# The quadratic barrier under collinear spin torque

**The statement.** A perpendicular macrospin with thermal stability factor $\Delta$, driven along its axis by a damping-like torque of constant efficiency, has a stationary orientation density proportional to $e^{-U}$. For a current $0<I<I_{c0}$, the effective potential $U$ rises from the destabilised minimum to its maximum by

$$\Delta_+=\Delta\left(1-\frac{I}{I_{c0}}\right)^2 .$$

Each comment below fills in one step between the equation of motion and this formula, or between the formula and the dwell times of a junction.

## 1. At "macrospin with spin torque": the premises

**P1.** The free layer is a single moment $M_sV\mathbf m$, with magnetisation $M_s$, volume $V$ and unit vector $\mathbf m$. The film normal is $\hat{\mathbf z}$. We write $u=m_z=\cos\theta$ and call the azimuth $\varphi$.

**P2.** The energy is $E=-KVu^2$, where $K>0$ includes the shape anisotropy. There is no applied or stray field. The anisotropy field, in tesla, and the stability factor at temperature $T$ are

$$\mathbf B_{\rm an}=-\frac{1}{M_sV}\frac{\partial E}{\partial\mathbf m}=B_Ku\,\hat{\mathbf z},\qquad B_K=\frac{2K}{M_s},\qquad \Delta=\frac{KV}{k_BT}.$$

**P3.** A constant current $I$ exerts a damping-like torque with polarisation axis $\hat{\mathbf z}$, and no field-like torque. Its strength, as a field, is

$$a=\frac{\hbar\eta I}{2eM_sV},$$

where $e>0$ is the elementary charge and the efficiency $\eta>0$ is independent of $\mathbf m$. Positive $I$ is the direction that drives $\mathbf m$ from $+\hat{\mathbf z}$ towards $-\hat{\mathbf z}$.

**P4.** The motion obeys the Gilbert equation with gyromagnetic ratio $\gamma>0$ and damping $\alpha>0$:

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma a\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}),\qquad \mathbf B=\mathbf B_{\rm an}+\mathbf b. \tag{1}$$

**P5.** The thermal field $\mathbf b$ is Gaussian white noise of zero mean, read in the Stratonovich sense, with the strength given by the fluctuation-dissipation theorem:

$$\langle b_j(t)b_k(t')\rangle=2D_b\,\delta_{jk}\,\delta(t-t'),\qquad D_b=\frac{\alpha k_BT}{\gamma M_sV}.$$

The current adds no noise and changes none of $T$, $M_s$, $K$, $\alpha$ and $\eta$.

## 2. At the Gilbert equation: the velocity stands on both sides

Equation (1) has the form $\dot{\mathbf m}=\mathbf N+\alpha\,\mathbf m\times\dot{\mathbf m}$, with $\mathbf N$ perpendicular to $\mathbf m$. Cross it with $\mathbf m$. Because $\mathbf m\cdot\dot{\mathbf m}=0$, this gives $\mathbf m\times\dot{\mathbf m}=\mathbf m\times\mathbf N-\alpha\dot{\mathbf m}$, and substitution yields

$$(1+\alpha^2)\,\dot{\mathbf m}=\mathbf N+\alpha\,\mathbf m\times\mathbf N .$$

The spin torque produces a triple product, which reduces by $\mathbf m\times[\mathbf m\times(\mathbf m\times\hat{\mathbf z})]=-\mathbf m\times\hat{\mathbf z}$. With $\gamma'=\gamma/(1+\alpha^2)$,

$$\dot{\mathbf m}=-\gamma'\,\mathbf m\times(\mathbf B+\alpha a\hat{\mathbf z})-\alpha\gamma'\,\mathbf m\times\left[\mathbf m\times\left(\mathbf B-\frac a\alpha\hat{\mathbf z}\right)\right]. \tag{2}$$

The current therefore enters twice. It adds $\alpha a$ to the field that drives precession, and it subtracts $a/\alpha$ from the field that drives relaxation.

Let $\nabla$ be the gradient on the unit sphere. Then $\nabla u=\hat{\mathbf z}-u\mathbf m=-\mathbf m\times(\mathbf m\times\hat{\mathbf z})$ and $|\nabla u|^2=1-u^2$. The noise-free part of (2) becomes

$$\mathbf v=\Omega(u)\,\hat{\mathbf z}\times\mathbf m+\frac{u-i}{\tau_D}\,\nabla u, \tag{3}$$

with the precession rate, relaxation time and reduced current

$$\Omega=\gamma'(B_Ku+\alpha a),\qquad \tau_D=\frac{1}{\alpha\gamma'B_K},\qquad i=\frac{a}{\alpha B_K}.$$

The first term of (3) runs along circles of latitude and the second along meridians. This separation follows from the common axis of anisotropy and torque.

## 3. At $I_{c0}$: which current it is

The $z$ component of (3) is

$$\dot u=\frac{(1-u^2)(u-i)}{\tau_D}. \tag{4}$$

Near the upper pole put $u=1-s$. To first order in $s$, $\dot s=-2(1-i)s/\tau_D$, so this pole is stable for $i<1$ and unstable for $i>1$. The same step at the lower pole gives the decay rate $2(1+i)/\tau_D$. The critical current is defined as the current at which the upper pole loses stability without noise. Setting $a=\alpha B_K$ in P3 gives

$$I_{c0}=\frac{2e\alpha M_sVB_K}{\hbar\eta}=\frac{4e\alpha KV}{\hbar\eta},\qquad i=\frac{I}{I_{c0}}. \tag{5}$$

For $|i|<1$ both poles attract. Their basins meet on the circle $u=i$, where damping and spin torque cancel. A positive current moves this circle from the equator towards the upper pole.

## 4. At "the Fokker-Planck equation": how the noise becomes diffusion

The noise in (2) is multiplied by functions of $\mathbf m$, so we must check whether it produces a drift as well as diffusion. Write its contribution as $\sum_kb_k\mathbf g_k$, with Cartesian unit vectors $\mathbf e_k$ and

$$\mathbf g_k=-\gamma'\left[\mathbf m\times\mathbf e_k+\alpha\,\mathbf m\times(\mathbf m\times\mathbf e_k)\right].$$

For a Stratonovich equation with the noise of P5, the probability $W$ per unit solid angle obeys

$$\partial_tW=-\nabla\cdot(\mathbf vW)+D_b\sum_k\nabla\cdot\left[\mathbf g_k\,\nabla\cdot(\mathbf g_kW)\right].$$

Since $\nabla\cdot(\mathbf g_kW)=W\,\nabla\cdot\mathbf g_k+\mathbf g_k\cdot\nabla W$, two sums are needed.

The first is $\sum_k\mathbf g_k\,\nabla\cdot\mathbf g_k$. The field $\mathbf m\times\mathbf e_k$ is a rigid rotation and has no divergence. The field $-\mathbf m\times(\mathbf m\times\mathbf e_k)$ equals $\nabla m_k$, and $\nabla^2m_k=-2m_k$ because $m_k$ is a spherical harmonic of degree one. The sum is thus proportional to $\sum_km_k\mathbf g_k$. That is the velocity caused by a field parallel to $\mathbf m$, which is zero.

The second is $\sum_k\mathbf g_k\mathbf g_k^{\mathsf T}$. Let $C$ be the matrix with $C\mathbf b=\mathbf m\times\mathbf b$, and let $P=1-\mathbf m\mathbf m^{\mathsf T}$ project onto the tangent plane. The $\mathbf g_k$ are the columns of $\gamma'(-C+\alpha P)$. From $C^{\mathsf T}=-C$, $C^2=-P$ and $CP=PC=C$,

$$\sum_k\mathbf g_k\mathbf g_k^{\mathsf T}=\gamma'^2(-C+\alpha P)(C+\alpha P)=\gamma'^2(1+\alpha^2)P .$$

The noise therefore gives isotropic diffusion on the sphere:

$$\partial_tW=-\nabla\cdot(\mathbf vW)+D\,\nabla^2W,\qquad D=\gamma'^2(1+\alpha^2)D_b=\frac{1}{2\Delta\tau_D}. \tag{6}$$

The last equality uses $D\tau_D=k_BT/(M_sVB_K)$ and $M_sVB_K=2KV$.

## 5. At "the stationary solution": why the flux vanishes

The element of solid angle is $du\,d\varphi$, and

$$\nabla^2=\partial_u(1-u^2)\partial_u+\frac{1}{1-u^2}\,\partial_\varphi^2 .$$

No coefficient in (6) depends on $\varphi$. On integrating over $\varphi$, the precession term and the azimuthal diffusion drop out by periodicity. The density $\rho(u,t)=\int_0^{2\pi}W\,d\varphi$ then obeys a closed equation, whether or not $W$ is axially symmetric:

$$\partial_t\rho=-\partial_uJ,\qquad J=\frac{1-u^2}{\tau_D}\left[(u-i)\rho-\frac{1}{2\Delta}\,\partial_u\rho\right]. \tag{7}$$

Stationarity makes $J$ independent of $u$. For a smooth density the factor $1-u^2$ makes $J$ vanish at the poles, so the constant is zero. Between the poles that factor is positive and can be divided out, which leaves

$$\partial_u\ln\rho=2\Delta(u-i).$$

One integration gives the stationary density:

$$\rho_s=\frac{e^{-U(u)}}{Z},\qquad U(u)=-\Delta\,(u^2-2iu),\qquad Z=\int_{-1}^1e^{-U}du. \tag{8}$$

At $i=0$, $U=E/k_BT$. The noise strength of P5 thus reproduces the Boltzmann distribution.

Equation (8) also fixes a convention: $U$ is minus the logarithm of the probability *per unit solid angle*, up to a constant. The probability per unit $\theta$ carries an extra factor $\sin\theta$ and would define the different function $U-\ln\sin\theta$.

## 6. At the word "the": why there is no second solution

A stationary density that depends on $\varphi$ has still to be excluded. By (6) and (8), the meridional part of (3) equals $-D\nabla U$. Put $W=W_sf$ with $W_s=\rho_s/2\pi$. Equation (6) turns into

$$W_s\,\partial_tf=-\Omega W_s\,\partial_\varphi f+D\,\nabla\cdot(W_s\nabla f).$$

Multiply by $2f$ and integrate over the sphere. The precession term becomes the integral of $-\partial_\varphi(\Omega W_sf^2)$, which is zero because $\Omega W_s$ is independent of $\varphi$. Integration by parts in the other term gives

$$\frac{d}{dt}\int W_sf^2\,du\,d\varphi=-2D\int W_s\,|\nabla f|^2\,du\,d\varphi .$$

In a stationary state the left side vanishes. Since $W_s>0$, $f$ is constant, and normalisation makes it 1. Hence (8) is the unique smooth stationary density. It still carries the circulating flux $\Omega W_s\,\hat{\mathbf z}\times\mathbf m$, which moves no probability across any circle of latitude.

## 7. At "effective potential": what distinguishes it from an energy

Using (5), split (8) into two parts:

$$U=\frac{E}{k_BT}+\frac{I}{2I_T}\,u,\qquad I_T=\frac{I_{c0}}{4\Delta}=\frac{e\alpha k_BT}{\hbar\eta}. \tag{9}$$

The second part equals the Zeeman energy of a field $-(a/\alpha)\hat{\mathbf z}$, divided by $k_BT$. It contains the damping constant, so it expresses a balance between driving and dissipation and is no part of the magnetic energy.

A real field of that value would change $\Omega$ by $-\gamma'a/\alpha$, whereas the torque changes it by $+\gamma'\alpha a$. The two problems have different precession rates. They share the same equation (7), because $\Omega$ does not appear in it.

## 8. At the exponent 2: the barrier

Complete the square in (8):

$$U(u)=\Delta i^2-\Delta(u-i)^2 .$$

For $|i|<1$ the maximum lies inside the interval, at $u=i$, on the basin boundary found in comment 3. The minima are the endpoints $u=\pm1$. Define the barriers as $\Delta_\pm=U(i)-U(\pm1)$. Then

$$\boxed{\;\Delta_+=\Delta\left(1-\frac{I}{I_{c0}}\right)^2,\qquad \Delta_-=\Delta\left(1+\frac{I}{I_{c0}}\right)^2\;} \tag{10}$$

For $0<I<I_{c0}$ the barrier out of the upper well is lowered and the barrier out of the lower well is raised. No expansion in $i$, $\alpha$ or $1/\Delta$ was made, so (10) holds under P1 to P5 for every $\Delta>0$ and $|I|<I_{c0}$. For $i\ge1$, $U$ increases over the whole interval. The upper pole is then no minimum, and $\Delta(1-i)^2$ has no meaning as a barrier.

The orientation $u$ runs from the lower pole to the upper pole in the figure, which shows the potential (8), measured from $U(1)$ and in units of $\Delta$, at the fixed reduced currents $i=0$, $1/4$, $1/2$ and $1$. Each curve peaks on the basin boundary $u=i$, at the height $\Delta_+/\Delta=(1-i)^2$. As the current grows, the lower well deepens and the peak sinks and moves towards the upper pole, with which it merges at $i=1$.

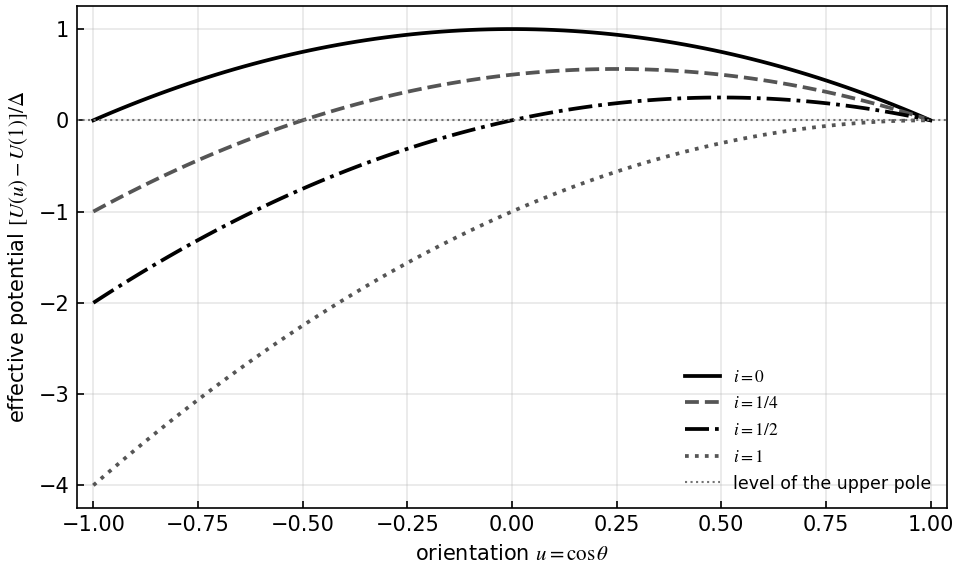

The origin of the square shows when the barrier is written as an integral of the slope of $U$:

$$\Delta_+=2\Delta\int_i^1(u-i)\,du .$$

This is the area of a triangle. Its height, the slope of $U$ at the pole in magnitude, shrinks as $1-i$. Its base, the distance in $u$ from the pole to the basin boundary, also shrinks as $1-i$. The side of the triangle is straight because damping, spin torque and diffusion share the factor $1-u^2$ in (7), and because $\eta$ is constant.

Holding the boundary at the equator would give $U(0)-U(1)=\Delta(1-2i)$. The remaining term $\Delta i^2$ in (10) is thus the effect of the moving boundary.

## 9. At "escape": from the barrier to a dwell time

A dwell time needs a rule for reading the state. Choose a threshold $u_0$ with $|i|<u_0<1$. The reading becomes $+$ when $u$ reaches $u_0$, and it stays $+$ until $u$ reaches $-u_0$, where it becomes $-$. The mean dwell time $\tau_+$ is then the mean first-passage time from $u_0$ to $-u_0$.

The mean time $\mathcal T(u)$ to reach $-u_0$ from $u$ obeys the backward equation belonging to (7):

$$\frac{e^{U}}{2\Delta\tau_D}\,\frac{d}{du}\left[(1-u^2)\,e^{-U}\,\frac{d\mathcal T}{du}\right]=-1,\qquad \mathcal T(-u_0)=0 .$$

The bracket must vanish at $u=1$, since otherwise $\mathcal T$ would diverge logarithmically there. Integration from $y$ to 1 gives

$$\mathcal T'(y)=2\Delta\tau_D\,\frac{e^{U(y)}}{1-y^2}\int_y^1e^{-U(x)}dx ,$$

and a second integration gives

$$\tau_+=2\Delta\tau_D\int_{-u_0}^{u_0}\frac{dy}{1-y^2}\int_y^1e^{\Delta[(x-i)^2-(y-i)^2]}\,dx. \tag{11}$$

Equation (7) is unchanged under $u\to-u$, $i\to-i$, so $\tau_-(i)=\tau_+(-i)$. For numerical work the inner integral is $e^{-\Delta(y-i)^2}[F(1-i)-F(y-i)]$, where

$$F(s)=\int_0^se^{\Delta r^2}dr=s\,{}_1F_1\!\left(\tfrac12;\tfrac32;\Delta s^2\right)$$

and ${}_1F_1$ is the confluent hypergeometric function.

Now let $\Delta\to\infty$ at fixed $i$ and $u_0$, and apply Laplace's method. Where $x\le i$, the ordering $y\le x$ makes the exponent in (11) zero or negative. Where $x>i$, its largest value is $\Delta_+$, reached at $x=1$, $y=i$. With $x=1-s$ and $y=i+w$ the exponent reads

$$\Delta_+-2\Delta(1-i)s+\Delta s^2-\Delta w^2 .$$

At leading order the $s$ integral gives $1/[2\Delta(1-i)]$ and the $w$ integral gives $\sqrt{\pi/\Delta}\,/(1-i^2)$. Therefore

$$\tau_+\simeq\tau_+^{\rm L}=\tau_D\sqrt{\frac{\pi}{\Delta}}\;\frac{e^{\Delta(1-i)^2}}{(1-i)(1-i^2)}. \tag{12}$$

For the next order, expand $e^{\Delta s^2}$ to first order in $\Delta s^2$ and $1/(1-y^2)$ to second order in $w$. The exponential and Gaussian weights have $\langle s^2\rangle=1/[2\Delta^2(1-i)^2]$ and $\langle w^2\rangle=1/(2\Delta)$, so

$$\frac{\tau_+}{\tau_+^{\rm L}}=1+\frac{1}{2\Delta}\left[\frac{1}{(1-i)^2}+\frac{1+3i^2}{(1-i^2)^2}\right]+O(\Delta^{-2}). \tag{13}$$

The barrier (10) is thus the exponent of the escape time, and the threshold drops out of both orders. Unlike (10), equations (12) and (13) rest on the additional premise of large $\Delta$.

## 10. At "tuned by a bias current": where the square shows

From (10), $\Delta_--\Delta_+=4\Delta i=I/I_T$ and $(\Delta_++\Delta_-)/2=\Delta(1+i^2)$. Applying (12) to both wells gives

$$\frac{\tau_-^{\rm L}}{\tau_+^{\rm L}}=\frac{1-i}{1+i}\,e^{I/I_T},\qquad \frac{\sqrt{\tau_+^{\rm L}\tau_-^{\rm L}}}{\tau_0^{\rm L}}=\frac{e^{\Delta i^2}}{(1-i^2)^{3/2}}, \tag{14}$$

where the subscript 0 denotes zero current.

The quadratic term cancels in the ratio of the dwell times. The exponent of that ratio is set by $I_T$, which contains neither $K$ nor $V$. The quadratic term survives in the geometric mean, which grows with current of either sign.

Successive dwells alternate and are independent, because each starts at a fixed threshold of a Markov process. By the law of large numbers, the long-time fraction of $+$ readings is $p_+=\tau_+/(\tau_++\tau_-)$.

## 11. In numbers: a superparamagnetic junction

Take a model junction whose free layer has these assumed parameters: a disc of diameter 20 nm and thickness 1 nm, $M_s$ = 1000 kA/m, $K$ = 100 kJ/m³, $\alpha$ = 0.02, $\eta$ = 0.5, and $\gamma=g\mu_B/\hbar$ with $g$ = 2 and $\mu_B$ the Bohr magneton. The temperature is 300 K and the reading threshold is $u_0$ = 0.8. All results below belong to this model.

The definitions give $B_K$ = 0.200 T, $\Delta$ = 7.58 and $\tau_D$ = 1.42 ns. Equations (5) and (9) give $I_{c0}$ = 7.64 µA and $I_T$ = 0.252 µA. In the table the barriers come from (10), $\tau_\pm$ from the integral (11), and $\tau_+^{\rm L}$ from (12).

| $I$ (µA) | $i$ | $\Delta_+$ | $\Delta_-$ | $\tau_+$ (µs) | $\tau_+^{\rm L}$ (µs) | $\tau_-$ (µs) | $p_+$ |
|---|---|---|---|---|---|---|---|
| 0 | 0 | 7.58 | 7.58 | 2.12 | 1.80 | 2.12 | 1/2 |
| 0.25 | 0.0327 | 7.10 | 8.09 | 1.35 | 1.14 | 3.38 | 0.286 |
| 0.75 | 0.0982 | 6.17 | 9.15 | 0.591 | 0.489 | 9.13 | 0.0608 |
| 1.5 | 0.196 | 4.90 | 10.9 | 0.200 | 0.159 | 47.1 | 0.00422 |

Without bias the layer reverses on average every 2.12 µs, so it is superparamagnetic over observation times long compared with this. In every row $\tau_+^{\rm L}$ lies below $\tau_+$, in agreement with the sign of the correction in (13). At zero current their ratio $\tau_+/\tau_+^{\rm L}$ is 1.18, and (13) to first order gives $1+1/\Delta$ = 1.13.

At 1.5 µA, less than a quarter of the critical current, the ratio $\tau_-/\tau_+$ is 236 from the integral and 260 from (14). At this current the linear term $2\Delta i$ lowers the barrier of the upper well by 2.98, and the quadratic term $\Delta i^2$ restores 0.293. The geometric mean of the two dwell times exceeds its zero-bias value by a factor of 1.45 according to the integral. Equation (14) gives 1.42, of which the quadratic term of the barrier supplies the factor $e^{\Delta i^2}$ = 1.34.